Student: My electron microscope says the mandrels on this wafer are 0.8 nm too wide. Spacer deposition comes next. Why shouldn't I make the spacers thinner by the full 0.8 nm?

Lecturer: Because part of that reading is noise, and a full correction would copy the noise into the spacers. Let the mandrel error have mean zero and variance Vm, and let the independent measurement noise have mean zero and variance Vn. The best linear correction to the spacer thickness is

−k₀ × reading, with k₀ = Vm/(Vm + Vn).

If the deposition adds its own variance Vs, the pitch walk that remains has variance

4[Vs + Vm Vn/(Vm + Vn)].

Student: I don't accept the 4 yet, or the minus sign. Where do they come from?

Lecturer: From the geometry. Mandrels of width m have their centres at a fixed period P. Each mandrel carries a spacer of thickness s on both vertical sidewalls. The mandrel is then removed and the spacers become the lines. Put one mandrel centre at position 0. Where are the line centres?

Student: At −(m + s)/2 and +(m + s)/2. The next mandrel sits at P, so its left spacer is centred at P − (m + s)/2.

Lecturer: So the distances between neighbouring line centres alternate between

A = m + s and B = P − (m + s).

I define pitch walk as the signed difference W = A − B = 2(m + s) − P. The nominal sizes satisfy m₀ + s₀ = P/2, which makes the nominal walk zero. Write m = m₀ + x and s = s₀ + d. Then

W = 2(x + d).

A mandrel that is too wide is compensated by a spacer that is too thin, hence the minus sign. The factor 2 becomes 4 in the variance.

Student: Someone else could define pitch walk as the departure of A from P/2.

Lecturer: That quantity is x + d, half of W. Its variance is a quarter of mine, and the best correction is the same, because a constant factor does not move a minimum.

Student: You also gave every mandrel the same width.

Lecturer: That is a premise. On one wafer, x is common to all mandrels and d is common to all spacers. Both vary from wafer to wafer, and the variances describe that variation. The microscope returns

y = x + n,

where y is the measured width minus m₀ and n is the noise. We request a thickness change u, and the deposition delivers

d = u + e,

where e has mean zero and variance Vs and is independent of x and n. Both Vm and Vn are positive.

Student: Fine. Now derive it.

FIRST DERIVATION: MINIMISE THE VARIANCE OVER ALL WAFERS

Lecturer: Take a linear rule, u = −k y, with one gain k for all wafers. Insert it:

W = 2[x − k(x + n) + e]
  = 2[(1 − k)x − k n + e].

The three errors have mean zero, so W has mean zero. They are uncorrelated, so the cross terms average to zero:

Var(W) = 4[(1 − k)² Vm + k² Vn + Vs].

Student: I see two competing terms. A larger k, up to 1, removes mandrel error but brings in noise.

Lecturer: Collect the powers of k in those two terms:

(1 − k)² Vm + k² Vn = (Vm + Vn) k² − 2 Vm k + Vm.

Now complete the square with k₀ = Vm/(Vm + Vn):

(Vm + Vn) k² − 2 Vm k + Vm
  = (Vm + Vn)(k − k₀)² + Vm − Vm²/(Vm + Vn).

The last two terms combine:

Vm − Vm²/(Vm + Vn) = Vm Vn/(Vm + Vn).

Therefore

Var(W) = 4[Vs + Vm Vn/(Vm + Vn) + (Vm + Vn)(k − k₀)²].

The square is zero at k = k₀ and positive at every other k. That gives both the gain and the remaining variance.

Student: What if I add a constant offset to the rule, u = c − k y?

Lecturer: Then the mean walk becomes 2c and the variance stays as it was. Setting c = 0 keeps the mean walk at zero, and no offset can lower the variance.

Student: I still have an objection. With k₀ below 1, you knowingly leave part of every mandrel error in place. That is a bias.

Lecturer: For a wafer with a given x, the average of x + d over noise and deposition error is (1 − k₀)x, so yes. Averaged over wafers, the square of that leftover is

(1 − k₀)² Vm = Vm Vn²/(Vm + Vn)².

The noise passed on to the spacers contributes

k₀² Vn = Vm² Vn/(Vm + Vn)².

Their sum is Vm Vn/(Vm + Vn). Removing the bias means k = 1, and then the sum is Vn. Since Vm Vn/(Vm + Vn) = k₀ Vn and k₀ is below 1, the unbiased rule leaves the larger variance.

Student: That argument averages over many wafers. I have one wafer and one reading. Why should I care about the others?

Lecturer: Then let us start again from your single reading, without assuming that the correction is linear.

SECOND DERIVATION: INFER THE MANDREL ERROR FROM ONE READING

Lecturer: Now suppose that x and n are Gaussian and independent. Before the measurement, the probability density of x is proportional to

exp[−x²/(2Vm)].

Given x, the density of the reading y is proportional to

exp[−(y − x)²/(2Vn)].

By Bayes' theorem, the density of x given y is proportional to the product of the two. Its exponent is −Q/2, with

Q = x²/Vm + (y − x)²/Vn.

Student: You know y and want x, so arrange it by powers of x.

Lecturer: Define Vr by 1/Vr = 1/Vm + 1/Vn, which means Vr = Vm Vn/(Vm + Vn). Then

Q = x²/Vr − 2xy/Vn + y²/Vn
  = (x − Vr y/Vn)²/Vr + y²/Vn − Vr y²/Vn².

The coefficient in the bracket is Vr/Vn = Vm/(Vm + Vn) = k₀. The terms without x combine to

(y²/Vn)(1 − k₀) = y²/(Vm + Vn).

So

Q = (x − k₀y)²/Vr + y²/(Vm + Vn).

The last term does not contain x and drops out when the density is normalised. Given the reading, x is Gaussian with mean k₀y and variance Vr.

Student: So my reading of 0.8 nm does not mean that the mandrels are probably centred on an excess of 0.8 nm.

Lecturer: Correct. The mean excess is k₀ times the reading. The prior knowledge that mandrel errors cluster around zero pulls the estimate towards zero.

Student: You have estimated x. You have not shown that subtracting the estimate is the best correction.

Lecturer: Let u be any number you choose after seeing y. Write x = k₀y + r, where r has mean zero and variance Vr once y is known. The deposition error e is independent of x and n, so knowing y changes neither its mean nor its variance, and e is also uncorrelated with r. Then

W = 2[(k₀y + u) + r + e],

and the mean square of W for that reading is

4[(k₀y + u)² + Vr + Vs].

The choice of u affects the first term alone. That term is smallest, namely zero, at

u = −k₀y.

What remains is

4(Vs + Vr) = 4[Vs + Vm Vn/(Vm + Vn)].

Student: Does that hold for a wild reading as well?

Lecturer: In this Gaussian model, yes, because Vr does not contain y. The remainder is the same for every reading, so averaging over readings leaves it unchanged.

Student: You minimised a mean square, and the claim is about a variance. Could a curved rule with a nonzero mean walk have a smaller variance?

Lecturer: Suppose a rule gives mean walk μ. Subtract μ/2 from its requested thickness. The mean walk becomes zero and the variance is unchanged. For the shifted rule, variance equals mean square, and we have just shown that the mean square cannot fall below 4(Vs + Vr). So the bound holds for the variance too.

NUMBERS FOR THE MICROSCOPE

Student: Now give me numbers. My mandrel sigma is 0.5 nm, and the microscope noise is the same, 0.5 nm.

Lecturer: We also need a deposition sigma. I take an assumed value of 0.3 nm, so the walk figures belong to this model process. With equal variances,

k₀ = 0.500.

For your reading of 0.8 nm, request spacers that are 0.400 nm thinner. Given the reading, the mandrel error still has a standard deviation of 0.354 nm. The standard deviation of the pitch walk is then:

no correction, k = 0: 1.17 nm
best correction, k = k₀: 0.927 nm
full correction, k = 1: 1.17 nm

Student: The first and last are equal. My full correction would have gained nothing?

Lecturer: Nothing in variance. At k = 0 the walk variance is 4(Vs + Vm), and at k = 1 it is 4(Vs + Vn). You have Vm = Vn. More generally, the completed square shows that a correction beats no correction when (k − k₀)² < k₀², that is, when 0 < k < 2k₀. Here 2k₀ = 1, so full correction sits on the boundary.

Student: Then let me measure better. Suppose I take four readings of the same wafer and average them.

Lecturer: If the noise in the four readings is independent with equal variance, the average has noise variance Vn/4. Replace Vn by Vn/4 in both formulas. The gain rises to 0.800, and the walk standard deviation falls to 0.748 nm.

Gain k runs from 0 to 1 in the plot of the walk standard deviation, with the mandrel sigma held at 0.5 nm, the deposition sigma at 0.3 nm and the noise of a single reading at 0.5 nm. With one reading, the curve dips at k = 0.500 and climbs back to its uncorrected value at k = 1. With the average of four, the minimum is lower and lies at k = 0.800, and even full correction beats no correction.

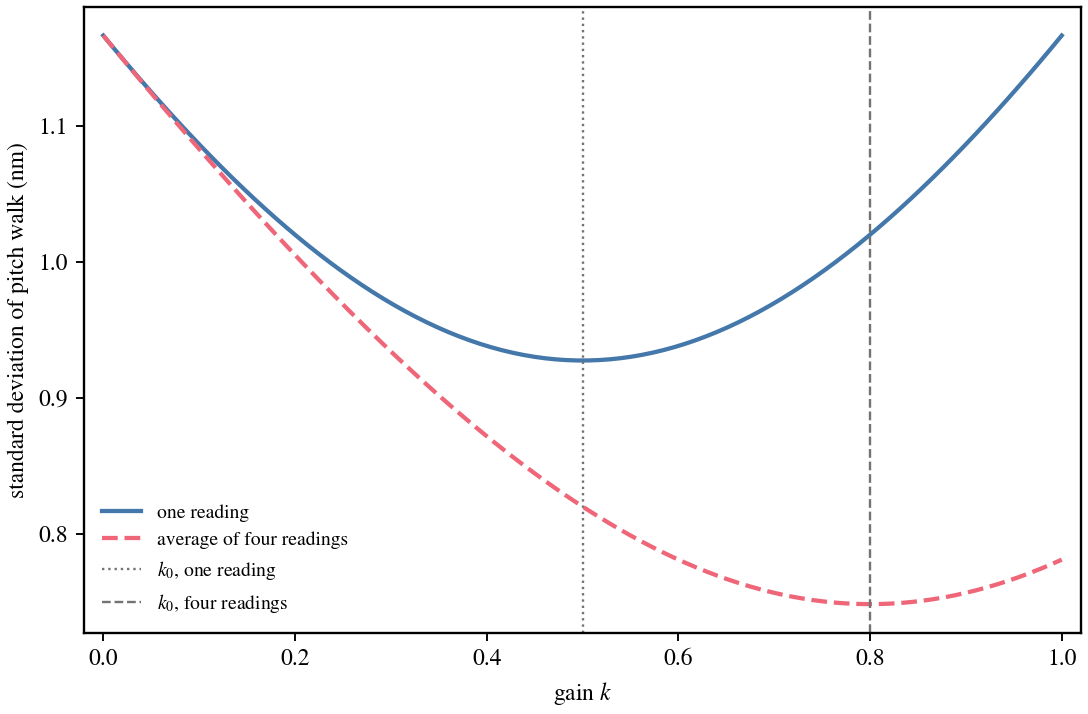

Student: And with endless readings?

Lecturer: Under the same independence premise, the noise variance of the average tends to zero. The gain tends to 1 and the walk variance tends to 4Vs. In this model that is a standard deviation of 0.600 nm.

Student: There must be a price. The spacers are my lines, and you are changing their thickness on purpose.

Lecturer: There is one. With line width equal to spacer thickness, the line width error is d = −k₀(x + n) + e, so its variance is

k₀²(Vm + Vn) + Vs = Vm²/(Vm + Vn) + Vs.

With one reading per wafer, the line width standard deviation rises from 0.3 nm without feed-forward to 0.464 nm with it. The rule we derived minimises pitch walk and puts no weight on line width.

WHAT EACH ROUTE ASSUMES

Student: Both routes completed a square. Are they really two derivations?

Lecturer: Compare what is being squared. The first route works with variances over all wafers and varies the gain k. The second works with the probability density of x for one reading, and k₀ appears in it before any correction is chosen.

Student: Then list the assumptions, starting with the shared ones.

Lecturer: Both routes use the following:

1. The mandrel period is fixed, and each wafer has one mandrel width and one spacer thickness.
2. Each line is centred where its spacer was, and the nominal walk is zero.
3. The deposition delivers the requested change plus an error e of mean zero and variance Vs.
4. Vm and Vn are known and positive.

The first route adds:

5. The rule is linear in the reading.
6. x, n and e have mean zero, finite variances and no correlation with one another. Independence guarantees the last of these.

It makes no assumption about the shapes of the distributions.

The second route adds:

7. x and n are Gaussian with mean zero, and they are independent.
8. e is independent of the pair x and n.

It does not assume a linear rule. Linearity comes out as a result.

Student: So the second route proves nothing for errors that are not Gaussian?

Lecturer: It does prove the linear statement for them, with one extra step. Under assumption 6, the walk variance of a linear rule depends on Vm, Vn, Vs and k, and on nothing else about the distributions. The k that is best for Gaussian errors is therefore the best k for any errors with the same variances.

Student: Then is the linear rule also the best of all rules for any errors?

Lecturer: No, and a small example shows it. Let x be +a or −a with equal probability, and let n independently be +b or −b with equal probability, where a and b are positive and different. What readings can occur?

Student: a + b, a − b, −a + b and −a − b. They are all different. So each reading tells me x without any doubt.

Lecturer: A rule that looks up x from the reading and requests u = −x leaves a walk variance of 4Vs. The best linear rule leaves 4[Vs + a²b²/(a² + b²)], which is larger. That is why the general result says "best linear".

Student: One more attack. Suppose the microscope's error depends on the mandrel width, so that x and n are correlated.

Lecturer: Then assumption 6 fails, and the first route shows how to repair the gain. Let C be the covariance of x and n, with e still uncorrelated with both. The part of the variance that depends on k, apart from the factor 4, becomes

(1 − k)² Vm + k² Vn − 2k(1 − k)C.

Its derivative with respect to k is

2[k(Vm + Vn + 2C) − Vm − C].

Setting this to zero gives

k = (Vm + C)/(Vm + Vn + 2C).

The number Vm + Vn + 2C is the variance of the reading. When it is positive, the second derivative is positive and this k is the minimum. At C = 0 it returns to k₀.

Student: So for my wafer, with independent noise as large as the mandrel error, I correct half the reading.

Lecturer: Yes. Half the reading is the mean mandrel error given what you measured in the Gaussian model, and it is the best linear correction for any error shapes with those variances.